Nilufar and Tomasi are looking at calculated emission signals from configuration B of the bistable carbon pair in silicon. The model uses a rough level depth and an assumed capture cross-section, and it leaves out conversion to the other configuration. They disagree about whether the two peaks can share one Arrhenius plot.

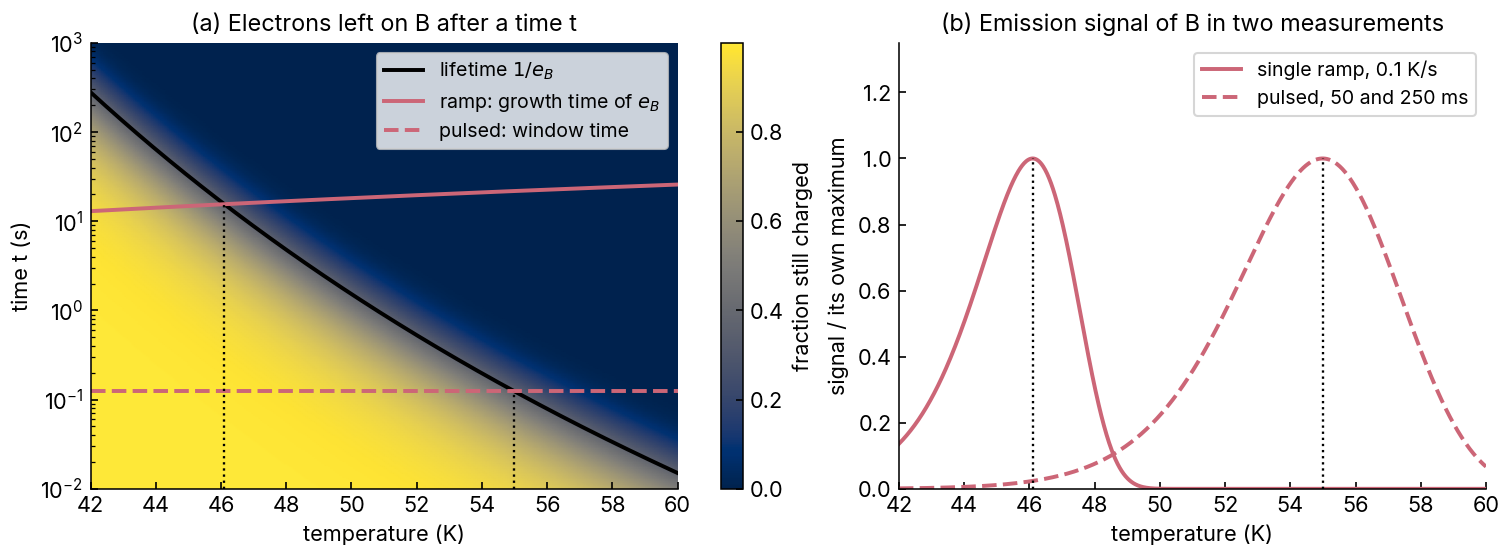

**Tomasi:** Only the dashed peak belongs there. Its sampling times fix an emission rate. The ramp has no sampling times, so its peak gives a temperature and nothing to pair with it.

**Nilufar:** I'd plot both. Follow the dotted line under the solid peak over to panel (a). What does it run up to?

**Tomasi:** A crossing of the black lifetime curve with the solid salmon line. So the ramp does have a clock?

**Nilufar:** Yes, the time in which heating would raise $e_B$, the emission rate, by a factor e. Before the crossing, the rate grows faster than the electrons run out, so the signal rises. Beyond it, depletion wins. At the peak the two times are equal, and the height of the crossing is a lifetime.

**Tomasi:** Then I have two points on the black curve. Their lifetimes differ by a factor of about 125.

**Nilufar:** Now use $e_B\propto T^2e^{-\epsilon/kT}$, with $\epsilon$ the level depth. Call the crossing temperatures $T_1<T_2$ and read them off:

$$\epsilon=k\,\frac{\ln 125-2\ln(T_2/T_1)}{1/T_1-1/T_2}$$

**Tomasi:** I get 0.11 eV. But the solid line was drawn using the depth. Isn't that circular?

**Nilufar:** In an experiment you'd solve for both together. At heating rate $q$, the growth time is $1/[q(2/T+\epsilon/kT^2)]$. Guess 0.20 eV, and the ramp lifetime comes out near 9 s. Put that into the slope formula and you get about 0.10 eV. Repeat, and it settles at 0.11. The lifetime enters only through a logarithm, so a poor guess is soon forgotten.

**Tomasi:** Then the ramp peak goes on the plot, with its heating rate doing the job of my sampling times.